\section*{Noise-free readings and the correlation length of a GaN thickness scan}

\subsection*{What I take as the result}

I model the thickness profile of a GaN epitaxial layer along a line of length $T$ as $Z(x)$, a Gaussian process whose known mean has been subtracted, with covariance
\begin{equation}
\mathrm{Cov}[Z(x),Z(x+h)]=\sigma^2 e^{-|h|/\ell}.
\end{equation}
The reflectometer reads point values at $x_i=i\delta$, $i=0,\dots,n$, with $\delta=T/n$. I keep $T$ fixed and let $n$ grow. I write $Z_i=Z(x_i)$, $a=e^{-\delta/\ell}$ and $R=\sigma^2/\ell$.

The result has two halves. Noise-free readings determine $R$ in the limit, because
\begin{equation}
Q_n=\sum_{i=1}^{n}(Z_i-Z_{i-1})^2\;\to\;\frac{2\sigma^2T}{\ell}=2RT
\label{eq:limit}
\end{equation}
in probability. And no estimator of $\sigma^2$ or of $\ell$ separately is consistent. The assumption I want to test is that the readings carry no noise.

\subsection*{First half: the sum of squared increments}

The covariance of two increments that lie $k$ steps apart is
\begin{equation}
D_0=2\sigma^2(1-a),\qquad D_k=-\sigma^2(1-a)^2a^{k-1}\quad(k\ge1).
\label{eq:D}
\end{equation}
The mean of the sum is therefore $nD_0=2n\sigma^2(1-e^{-\delta/\ell})$, which tends to $2RT$. For jointly Gaussian variables of mean zero, the covariance of two squares is twice the squared covariance, so
\begin{equation}
\mathrm{Var}\,Q_n=2nD_0^2+4\sum_{k=1}^{n-1}(n-k)D_k^2 .
\label{eq:var}
\end{equation}
Since $1-a\le\delta/\ell$, the first term is at most $8R^2T^2/n$ and the second at most $2\sigma^4T^4/(n^2\ell^4)$. Both vanish as $n\to\infty$, and Chebyshev's inequality gives \eqref{eq:limit}.

\subsection*{Second half: why the two parameters stay tied}

I compare two models, $(\sigma_1,\ell_1)$ and $(\sigma_2,\ell_2)$, that share the same $R$. Let $r=\ell_1/\ell_2=\sigma_1^2/\sigma_2^2$ and $a_j=e^{-\delta/\ell_j}$. The exponential covariance makes the readings a Markov chain: given its past, $Z_i$ has mean $a_jZ_{i-1}$ and variance $\sigma_j^2(1-a_j^2)$. The Kullback--Leibler divergence of model 2 from model 1, with the average taken under model 1, then adds up along the chain:
\begin{equation}
K_n=\frac{r-1-\ln r}{2}+n\left[\frac{v-1-\ln v}{2}+\frac{r(a_1-a_2)^2}{2(1-a_2^2)}\right],
\qquad v=\frac{r(1-a_1^2)}{1-a_2^2}.
\end{equation}
For small $\delta$ I have $v=1+O(\delta)$, so the $v$ terms contribute $n\,O(\delta^2)\to0$. The last term leaves a finite limit:
\begin{equation}
K_\infty=\frac{r-1-\ln r}{2}+\frac{T(1-r)^2}{4\ell_1}.
\label{eq:K}
\end{equation}
Refining a grid cannot lower the divergence, and repeated halving of the spacing leads to $K_\infty$, so $K_n\le K_\infty$ for every $n$.

Suppose an estimator of $\ell$ were consistent. The event that it lies closer to $\ell_1$ than to $\ell_2$ would have probability $p\to1$ under model 1 and $q\to0$ under model 2. Reducing the data to this event cannot raise the divergence, hence
\begin{equation}
K_\infty\ge p\ln\frac{p}{q}+(1-p)\ln\frac{1-p}{1-q}\to\infty ,
\end{equation}
a contradiction. The same argument applies to $\sigma^2$, since $\sigma_1\ne\sigma_2$.

\subsection*{Where the noise-free assumption enters}

It enters at $D_0$. The limit in \eqref{eq:limit} needs each squared increment to shrink in proportion to $\delta$, so that $n$ of them add up to a finite sum. I now let the instrument report
\begin{equation}
Y_i=Z_i+\varepsilon_i ,
\end{equation}
where the $\varepsilon_i$ are Gaussian with mean zero and variance $\tau^2$, independent of each other and of $Z$. The difference of two readings now keeps a variance of $2\tau^2$ however close together they are.

The second half does not need the assumption. If both models have the same $\tau$, the noisy data are a function of $Z$ and of noise with one common law. Their divergence is then at most that of the noise-free data, and the bound $K_\infty$ still holds. Noise cannot untie $\sigma^2$ from $\ell$.

\subsection*{The first correction}

With noise, \eqref{eq:D} changes in two places:
\begin{equation}
D_0=2\sigma^2(1-a)+2\tau^2,\qquad D_1=-\sigma^2(1-a)^2-\tau^2 ,
\label{eq:Dnoise}
\end{equation}
while $D_k$ for $k\ge2$ stays as it was. I estimate $R$ by $\hat R=Q_n/(2T)$, with $Q_n$ now formed from the $Y_i$. Its mean is
\begin{equation}
\mathrm{E}\,\hat R=\frac{\sigma^2}{\delta}\left(1-e^{-\delta/\ell}\right)+\frac{\tau^2}{\delta}
=R+\frac{\tau^2}{\delta}-\frac{R\,\delta}{2\ell}+O(\delta^2).
\label{eq:bias}
\end{equation}
The correction from the noise is $+\tau^2/\delta$. It grows as the scan gets denser, and it equals $R$ itself at the spacing
\begin{equation}
\delta_{\mathrm e}=\frac{\tau^2}{R}=\frac{\tau^2\ell}{\sigma^2}.
\end{equation}

Could I subtract $\tau^2/\delta$ if I knew $\tau$? That repairs the mean but not the spread. Inserting \eqref{eq:Dnoise} in \eqref{eq:var}, I find that the noise alone contributes
\begin{equation}
2n(2\tau^2)^2+4(n-1)\tau^4=(12n-4)\tau^4
\end{equation}
to $\mathrm{Var}\,Q_n$, which grows without bound. With noise, $Q_n/(2n)$ tends to $\tau^2$: the dense limit of the statistic measures the instrument and no longer the layer.

\subsection*{Size on the wafer scan}

The scan length is $T=$ 150~mm. For the model I assume $\sigma=$ 20~nm, $\ell=$ 30~mm and a reading noise of $\tau=$ 1~nm. These are model parameters, so the numbers below belong to the model. They give $R=$ 13.3~nm$^2$/mm and a noise-free limit $2RT=$ 4000~nm$^2$.

The table lists, in nm$^2$/mm, the noise-free part of \eqref{eq:bias}, the noise correction, and the standard deviation of $\hat R$ from \eqref{eq:var} with the noise included.

\begin{center}
\begin{tabular}{rrrrr}
$n$ & $\delta$ (mm) & noise-free mean & $\tau^2/\delta$ & std.\ dev.\ of $\hat R$\\
\hline
30 & 5 & 12.3 & 0.200 & 3.28\\
150 & 1 & 13.1 & 1 & 1.64\\
1500 & 0.100 & 13.3 & 10 & 0.890
\end{tabular}
\end{center}

In the first two rows the correction is smaller than one standard deviation, so a single scan would hardly reveal it. In the last row it is 11 standard deviations, and it amounts to 75 percent of $R$. If I held $\ell$ at its model value and converted the mean of $\hat R$ in that row to a thickness spread, I would get $\sqrt{\ell\,\mathrm{E}\hat R}=$ 26.4~nm in place of 20~nm. The correction reaches the full size of $R$ at $\delta_{\mathrm e}=$ 0.0750~mm.

The two bias terms in \eqref{eq:bias} have opposite signs, and to the order shown they cancel at
\begin{equation}
\delta_0=\frac{\sqrt2\,\tau\,\ell}{\sigma},
\end{equation}
here 2.12~mm. I cannot use this as a design rule drawn from the scan itself. It needs $\ell/\sigma$, and two models with equal $R$ but different $\ell$ have different values of $\ell/\sigma$. The second half of the result blocks the shortcut.

How does the spacing of the readings decide whether the mean of $\hat R$ lies near $R$? The plot shows the full mean from \eqref{eq:bias} against $\delta$, with and without the reading noise of $\tau=$ 1~nm, for $\sigma=$ 20~nm and $\ell=$ 30~mm. As $\delta$ shrinks, the noise-free mean levels off at $R$, while the mean with noise passes through $R$ close to $\delta_0$ and climbs to about twice $R$ at $\delta_{\mathrm e}$.

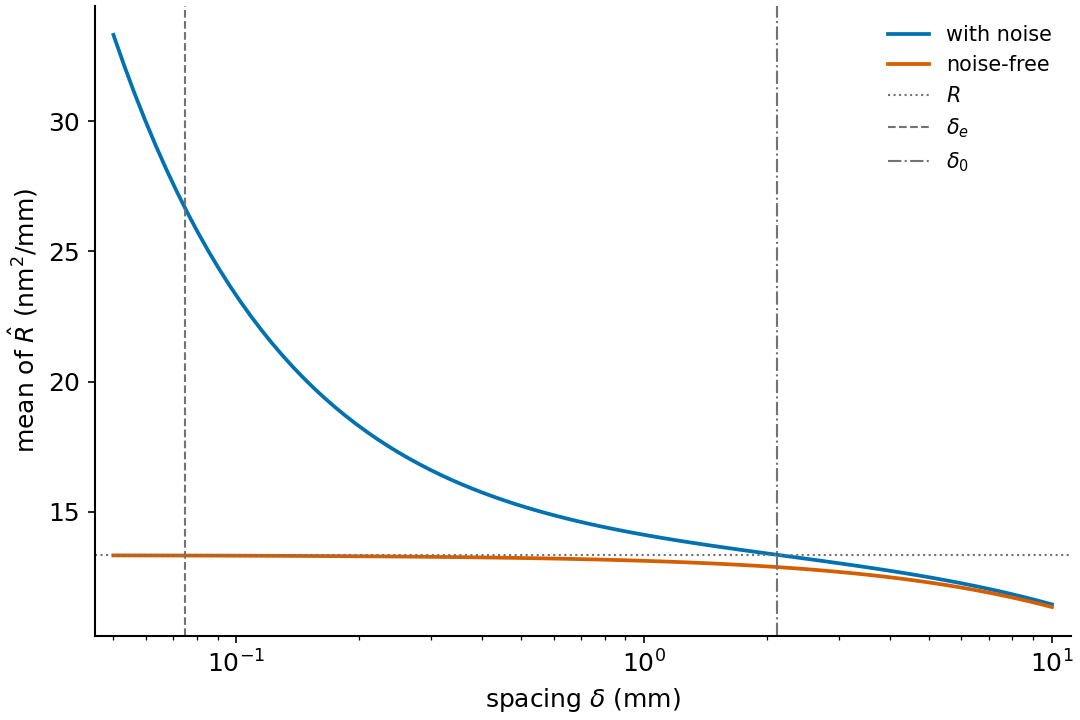

To see how firmly it does so, I put the model beside an alternative with an assumed $\ell_2=$ 60~mm and the same $R$, hence $\sigma_2=$ 28.3~nm. Equation \eqref{eq:K} gives $K_\infty=$ 0.409. By Pinsker's inequality, the two error probabilities of any test between these models add up to at least $1-\sqrt{K_\infty/2}=$ 0.548, with or without noise and at any density of readings.

\subsection*{What replaces the sum when noise is present}

I still want to know whether $R$ itself remains estimable. I group readings $1$ to $n$ into $N$ blocks of $m$, each of width $b=m\delta$, and take the differences of successive block means. Each difference is a sum of $2m-1$ increments of $Z$ with triangular weights $1/m,\dots,1,\dots,1/m$, plus noise. The squared weights add up to
\begin{equation}
\frac{1}{m^2}\left(m^2+2\sum_{k=1}^{m-1}k^2\right)=\frac{2m^2+1}{3m}.
\end{equation}
An increment has variance $2R\delta$ to leading order, and the correlations between increments change the result by a relative amount $O(b/\ell)$. A difference of block means therefore has variance
\begin{equation}
2Rb\,\frac{2m^2+1}{3m^2}\left[1+O(b/\ell)\right]+\frac{2\tau^2}{m}.
\end{equation}
Let $B$ be the sum of the $N-1$ squared differences and $\tilde R=3B/(4T)$. When $m$ and $N$ both grow, the part of its mean that comes from the layer tends to $R$. The part that comes from the noise is
\begin{equation}
\frac{3(N-1)\tau^2}{2mT},
\end{equation}
which vanishes if $N/m\to0$.

The variance of $\tilde R$ vanishes too. Equal or adjacent differences have covariances of order $b+\tau^2/m$, and there are of order $N$ such pairs. More distant ones have covariances of order $b^2$, and there are of order $N^2$ of those. The sum of squared covariances is then of order $N(b+\tau^2/m)^2+N^2b^4$, which tends to zero with $b=T/N$. So $\tilde R$ is consistent for $R$ without knowledge of $\tau$.

For the densest scan in the table, $N=$ 50 blocks of $m=$ 30 readings bring the noise correction down from 10 to 0.0163~nm$^2$/mm. A relative bias of order $b/\ell=$ 0.100 remains.

Dropping the noise-free assumption thus removes the limit \eqref{eq:limit} and leaves the identifiability statement standing: $\sigma^2/\ell$ can be learned from a fixed scan, through averaged readings, while $\sigma^2$ and $\ell$ separately cannot.